\section*{Acid diffusivity reduced by reversible trapping: comments on one line}

\begin{quote}
With fast linear exchange between free acid and immobile polar sites, total acid diffuses with $D_{\mathrm{eff}}=D/(1+K)$, where $K$ is the equilibrium ratio of bound to free acid.
\end{quote}

Each comment below except the last takes up one word of this line. Acid varies along one axis $x$ in a film at constant temperature. Free acid has number density $f(x,t)$ and diffusivity $D$, bound acid has density $b(x,t)$, and $c=f+b$ is the total. Acid is neither created nor consumed while it diffuses. The sites have uniform density $n$, counted whether empty or filled, and each holds at most one acid.

\subsection*{At ``linear'': where the constant $K$ comes from}

\paragraph{Problem 1.} Binding follows mass action: free acid meets empty sites at the rate $a f(n-b)$ per volume, and bound acid is released at the rate $k_-b$. Find the equilibrium ratio $b/f$. Under what condition is it a constant, and when is the binding rate linear in $f$?

\paragraph{Solution.} At equilibrium the two rates are equal, $af(n-b)=k_-b$. Solving for $b$ gives
\begin{equation}
b=\frac{n f}{f_h+f},\qquad f_h=\frac{k_-}{a}.
\label{eq:langmuir}
\end{equation}
The density $f_h$ is the free-acid density at which half the sites are filled. The ratio is $b/f=n/(f_h+f)$, which tends to a constant for $f\ll f_h$:
\begin{equation}
K=\frac{n}{f_h}=\frac{k_+}{k_-},\qquad k_+=a n .
\label{eq:K}
\end{equation}
Here $k_+$ is the rate at which one free acid is caught when nearly all sites are empty.

The rate law needs the same care away from equilibrium. If at most a fraction $\varepsilon$ of the sites is filled, then $af(n-b)$ lies between $(1-\varepsilon)k_+f$ and $k_+f$. Linear binding therefore requires $b\ll n$. Since $b\le c$, the condition $c\ll n$ is sufficient. It restricts the filling of the sites and not the size of $K$: most of the acid may be bound while most of the sites are empty.

\subsection*{At ``exchange'': a difference that must not be set to zero}

\paragraph{Problem 2.} For few filled sites the balances are
\begin{equation}
\frac{\partial f}{\partial t}=D\frac{\partial^2 f}{\partial x^2}-k_+f+k_-b,\qquad
\frac{\partial b}{\partial t}=k_+f-k_-b .
\label{eq:balance}
\end{equation}
Local equilibrium means $b=Kf$. Put into the first balance, it seems to cancel the exchange terms and to leave free acid diffusing with the full $D$. Find the error and the correct equation for $c$.

\paragraph{Solution.} The second balance can be written
\begin{equation}
Kf-b=\frac{1}{k_-}\frac{\partial b}{\partial t}.
\label{eq:lag}
\end{equation}
For a given rate of change of $b$, the departure from equilibrium shrinks as $1/k_-$. In the first balance this departure is multiplied by $k_-$, and the product $k_+f-k_-b=\partial b/\partial t$ stays finite. So $b=Kf$ may be used for the densities, but not for the difference of the two large rates.

The sum of the balances contains no such difference:
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2 f}{\partial x^2}.
\label{eq:sum}
\end{equation}
With $b=Kf$ and uniform $K$, the free density is $f=c/(1+K)$, hence
\begin{equation}
\frac{\partial c}{\partial t}=D_{\mathrm{eff}}\frac{\partial^2 c}{\partial x^2},\qquad D_{\mathrm{eff}}=\frac{D}{1+K}.
\label{eq:deff}
\end{equation}
The size of the term that seemed to vanish now follows. From $\partial b/\partial t=K\,\partial f/\partial t$ and $(1+K)\,\partial f/\partial t=D\,\partial^2f/\partial x^2$,
\begin{equation}
k_+f-k_-b=\frac{K}{1+K}\,D\frac{\partial^2 f}{\partial x^2}.
\label{eq:net}
\end{equation}
Of the free acid that diffusion brings to a point, the fraction $K/(1+K)$ goes into the sites and $1/(1+K)$ raises the free density.

The flux has two equal forms, $-D\,\partial f/\partial x=-D_{\mathrm{eff}}\,\partial c/\partial x$. The diffusivity must be paired with the density whose gradient is taken. In a steady state between two fixed free densities the flux is therefore the same with and without traps.

\subsection*{At ``fast'': compared with what}

\paragraph{Problem 3.} Let $f$ and $b$ both vary as $\cos(qx)\,e^{-st}$. Find the decay rates $s$ from (\ref{eq:balance}), show that one of them tends to $D_{\mathrm{eff}}q^2$ for fast exchange at fixed $K$, and find its first correction. What happens to the other mode?

\paragraph{Solution.} With amplitudes $F$ and $B$, the balances become $(Dq^2+k_+-s)F=k_-B$ and $(k_--s)B=k_+F$. A nonzero solution requires
\begin{equation}
P(s)=s^2-(k_++k_-+Dq^2)\,s+k_-Dq^2=0 .
\label{eq:quad}
\end{equation}
Insert $s=D_{\mathrm{eff}}q^2$. Because $(k_++k_-)D_{\mathrm{eff}}=k_-D$, two terms cancel and
\begin{equation}
P(D_{\mathrm{eff}}q^2)=-D_{\mathrm{eff}}(D-D_{\mathrm{eff}})\,q^4<0 .
\label{eq:sign}
\end{equation}
The parabola opens upward, so $D_{\mathrm{eff}}q^2$ lies between its roots. The slow root thus satisfies $s_1<D_{\mathrm{eff}}q^2$: at any finite exchange rate the slow mode decays more slowly than the limiting formula says. The roots add up to $k_++k_-+Dq^2$, so the fast root satisfies $s_2>k_++k_-$.

For the correction, put $s_1=D_{\mathrm{eff}}q^2+\sigma q^4+\dots$ into (\ref{eq:quad}). The terms in $q^4$ give
\begin{equation}
D_{\mathrm{eff}}^2-(k_++k_-)\,\sigma-D D_{\mathrm{eff}}=0 .
\end{equation}
With $D-D_{\mathrm{eff}}=KD_{\mathrm{eff}}$ and $k_++k_-=(1+K)k_-$ this becomes
\begin{equation}
s_1=D_{\mathrm{eff}}q^2\left(1-D_{\mathrm{eff}}q^2\tau+\dots\right),\qquad
\tau=\frac{K}{(1+K)\,k_-}.
\label{eq:slow}
\end{equation}
Unless $K\ll1$, ``fast'' therefore means $D_{\mathrm{eff}}q^2\tau\ll1$: within the time $\tau$ the pattern must hardly decay. As $\tau<1/k_-$, a release rate far above $D_{\mathrm{eff}}q^2$ is sufficient. A high catching rate $k_+$ with slow release does not meet this condition when $k_-$ is comparable to $D_{\mathrm{eff}}q^2$ and $K$ is large, since then $\tau$ is close to $1/k_-$.

The fast mode dies within a time of order $1/(k_++k_-)$. Adding the two amplitude equations gives $s(F+B)=Dq^2F$, so its share of total acid obeys
\begin{equation}
\left|\frac{F+B}{F}\right|=\frac{Dq^2}{s_2}<\frac{Dq^2}{k_++k_-}.
\end{equation}
In the limit of fast exchange this share vanishes. The fast mode then shifts acid between free and bound without changing the total, and the whole initial pattern of $c$ passes into the slow mode.

\subsection*{At ``diffuses'': what the spread of a point source can show}

\paragraph{Problem 4.} A unit amount of acid starts at $x=0$, with a fraction $\phi_0$ free and the rest bound. Find the mean-square displacement $M(t)$ of the total acid for arbitrary $k_+$ and $k_-$. Take the cases of an equilibrated start and of acid that starts free.

\paragraph{Solution.} Multiply (\ref{eq:sum}) by $x^2$ and integrate over $x$. Two integrations by parts, with $f$ vanishing at large $|x|$, give
\begin{equation}
\frac{dM}{dt}=2D\phi(t),
\label{eq:dM}
\end{equation}
where $\phi=\int f\,dx$ is the free fraction. Integrating the first balance in (\ref{eq:balance}) gives $d\phi/dt=-k_+\phi+k_-(1-\phi)$, whose solution is
\begin{equation}
\phi(t)=\phi_e+(\phi_0-\phi_e)\,e^{-(k_++k_-)t},\qquad \phi_e=\frac{1}{1+K}.
\end{equation}
Integration of (\ref{eq:dM}) yields
\begin{equation}
M(t)=2D_{\mathrm{eff}}t+2D(\phi_0-\phi_e)\,\frac{1-e^{-(k_++k_-)t}}{k_++k_-}.
\label{eq:msd}
\end{equation}
For an equilibrated start, $\phi_0=\phi_e$ and $M=2D_{\mathrm{eff}}t$ at every time and for every exchange rate. The effective diffusivity is then $D$ times the fraction of time an acid is free. This variance carries no information on whether exchange is fast; that information is in the decay rates (\ref{eq:slow}).

For acid that starts free, $\phi_0=1$. Once $(k_++k_-)t\gg1$,
\begin{equation}
M\to2D_{\mathrm{eff}}\,(t+\tau),
\label{eq:head}
\end{equation}
with the same $\tau$ as in (\ref{eq:slow}). The free start acts on the variance as an extra diffusion time $\tau$.

\subsection*{At ``ratio'': a slope in disguise}

\paragraph{Problem 5.} Keep local equilibrium, but let the sites fill according to (\ref{eq:langmuir}). Which coefficient replaces $D/(1+K)$ in the equation for $c$? Express it through the total density.

\paragraph{Solution.} Equation (\ref{eq:sum}) still holds, because the exchange terms cancel in the sum whatever their form. Now $c=f+b(f)$, so $\partial c/\partial x=(1+db/df)\,\partial f/\partial x$ and
\begin{equation}
\frac{\partial c}{\partial t}=\frac{\partial}{\partial x}\left(D_c\frac{\partial c}{\partial x}\right),\qquad
D_c=\frac{D}{1+db/df}.
\label{eq:slope}
\end{equation}
The slope $db/df$ enters, not the ratio $b/f$. With $y=f/f_h$,
\begin{equation}
\frac{db}{df}=\frac{K}{(1+y)^2},\qquad \frac{b}{f}=\frac{K}{1+y}.
\label{eq:two}
\end{equation}
The two agree for $y\to0$, and there the ratio may stand for the slope. At finite filling the slope is the smaller one, so using the measured ratio $b/f$ in $D/(1+b/f)$ underestimates the coefficient.

To find $y$ from the total density, divide $c=f+b$ by $f_h$ and write $z=c/f_h$. Then $z=y+Ky/(1+y)$, or $y^2+(1+K-z)y-z=0$, with the positive root
\begin{equation}
y=\frac{-(1+K-z)+\sqrt{(1+K-z)^2+4z}}{2}.
\label{eq:y}
\end{equation}
Since $z$ increases with $y$, the coefficient $D_c$ rises with $c$. If $c_{\max}$ is the largest initial density, the maximum principle for (\ref{eq:slope}) keeps $c\le c_{\max}$ in an unbounded or periodic film. Everywhere and at all later times $D_c$ then lies between $D/(1+K)$ and its value at $c_{\max}$.

\subsection*{At ``immobile'': small compared with what}

\paragraph{Problem 6.} The site is a molecule that can itself move, and the acid bound to it diffuses with $D_b$. The site density remains uniform and few sites are filled. Find the effective diffusivity for fast exchange and the condition under which the sites count as immobile.

\paragraph{Solution.} The bound balance gains the term $D_b\,\partial^2b/\partial x^2$. The sum of the balances is $\partial c/\partial t=D\,\partial^2f/\partial x^2+D_b\,\partial^2b/\partial x^2$. With $f=c/(1+K)$ and $b=Kc/(1+K)$,
\begin{equation}
D_{\mathrm{eff}}'=\frac{D+KD_b}{1+K}=\frac{D}{1+K}\left(1+\frac{KD_b}{D}\right).
\label{eq:mobile}
\end{equation}
The sites count as immobile if $KD_b\ll D$. The condition $D_b\ll D$ is not sufficient when $K$ is large, because most of the acid then spends its time in the slow state. For $K\to\infty$ the result tends to $D_b$ and not to zero: strong binding passes the transport on to the complex.

\subsection*{At the whole line: acid held by residual casting solvent}

\paragraph{Problem 7.} A lightly baked model resist film is assumed to retain a mass fraction of 4\% of an ester casting solvent with molecular mass 132 amu. A second film, baked longer, is assumed to retain 1\%. Each solvent molecule offers one site. The further assumed parameters, equal in both films, are a film density of 1.2 g/cm$^3$, a free-acid diffusivity $D=$ 5 nm$^2$/s, a half-filling density $f_h=$ 0.05 nm$^{-3}$ and a release rate $k_-=$ 5 s$^{-1}$. The latent image is a sinusoidal acid pattern of period 80 nm with an assumed peak density of 0.005 nm$^{-3}$. The acid starts free, and the post-exposure bake lasts 60 s at constant solvent content. Find $D_{\mathrm{eff}}$, the diffusion length and the fraction of the acid modulation that survives. Then test the words ``fast'', ``linear'' and ``immobile'', the last with an assumed diffusivity $D_b=$ 0.02 nm$^2$/s of the acid--solvent complex.

\paragraph{Solution.} A solvent mass fraction $w$ in a film of density $\rho$, with molecular mass $m$, gives the site density and the trapping ratio
\begin{equation}
n=\frac{w\rho}{m},\qquad K=\frac{w\rho}{m f_h}.
\label{eq:solvent}
\end{equation}
The diffusion length is taken as the root-mean-square displacement along $x$, $L=\sqrt{2D_{\mathrm{eff}}t}$. A pattern of period $p$ has $q=2\pi/p$, and its modulation shrinks by the factor $\exp(-D_{\mathrm{eff}}q^2t)$. The two films compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Lightly baked & Baked longer\\
\hline
$n$ (nm$^{-3}$) & 0.219 & 0.0547\\
$K$ & 4.38 & 1.09\\
$D_{\mathrm{eff}}$ (nm$^2$/s) & 0.929 & 2.39\\
$L$ (nm) & 10.6 & 16.9\\
Surviving modulation & 0.709 & 0.413\\
\hline
\end{tabular}
\end{center}

Without traps the same $D$ would give $L=$ 24.5 nm and a surviving modulation of 0.157.

\emph{Fast.} In the lightly baked film $\tau=$ 0.163 s and $D_{\mathrm{eff}}q^2\tau=$ 9.3 × 10⁻⁴; in the other film the product is 0.0015. As a check, the two balances (\ref{eq:balance}) can be solved for this $q$ with all acid free at the start and without assuming local equilibrium. The surviving modulation of total acid is then 0.7085 in the lightly baked film, against 0.7089 from $D_{\mathrm{eff}}$. In the other film the values are 0.4133 and 0.4134.

Replacing the two balances (\ref{eq:balance}) by the single coefficient $D_{\mathrm{eff}}$ is tested in the figure for other release rates, in the lightly baked film with all acid free at the start and with $K=$ 4.38, $D=$ 5 nm$^2$/s, a period of 80 nm and a bake of 60 s held fixed. For slow release the surviving modulation is close to its value without traps. It rises as $k_-$ passes through $D_{\mathrm{eff}}q^2$ and joins the value from $D_{\mathrm{eff}}$ only when $k_-$ is far above this rate.

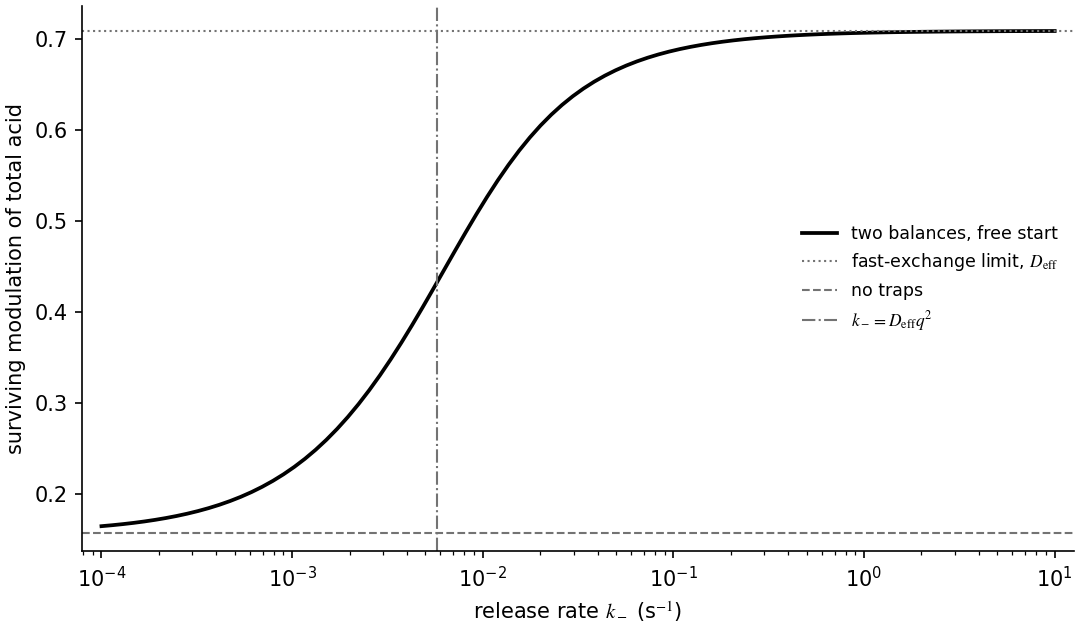

\emph{Linear.} At the peak density, (\ref{eq:y}) gives $y=$ 0.019 and $y=$ 0.049 for the two films at local equilibrium. By (\ref{eq:slope}) and (\ref{eq:two}) the coefficient there exceeds $D/(1+K)$ by 3.1\% and 5.0\%. These are upper bounds for the whole pattern at local equilibrium.

\emph{Immobile.} The quantity to compare with one is $KD_b/D$, which is 0.018 in the lightly baked film and 0.0044 in the other. Equation (\ref{eq:mobile}) changes $D_{\mathrm{eff}}$ of the lightly baked film from 0.929 to 0.946 nm$^2$/s.

The solvent content enters through (\ref{eq:solvent}) as
\begin{equation}
\frac{1}{D_{\mathrm{eff}}}=\frac{1}{D}+\frac{\rho}{m f_h D}\,w .
\label{eq:line}
\end{equation}
With $D$, $\rho$ and $f_h$ the same in all films, $1/D_{\mathrm{eff}}$ is a straight line in $w$. Its intercept gives the free diffusivity, and the slope divided by the intercept gives $\rho/(m f_h)$, hence the binding strength. The intercept is also why the diffusivities of the two films differ by a factor of 2.57, less than the ratio 4 of their solvent contents.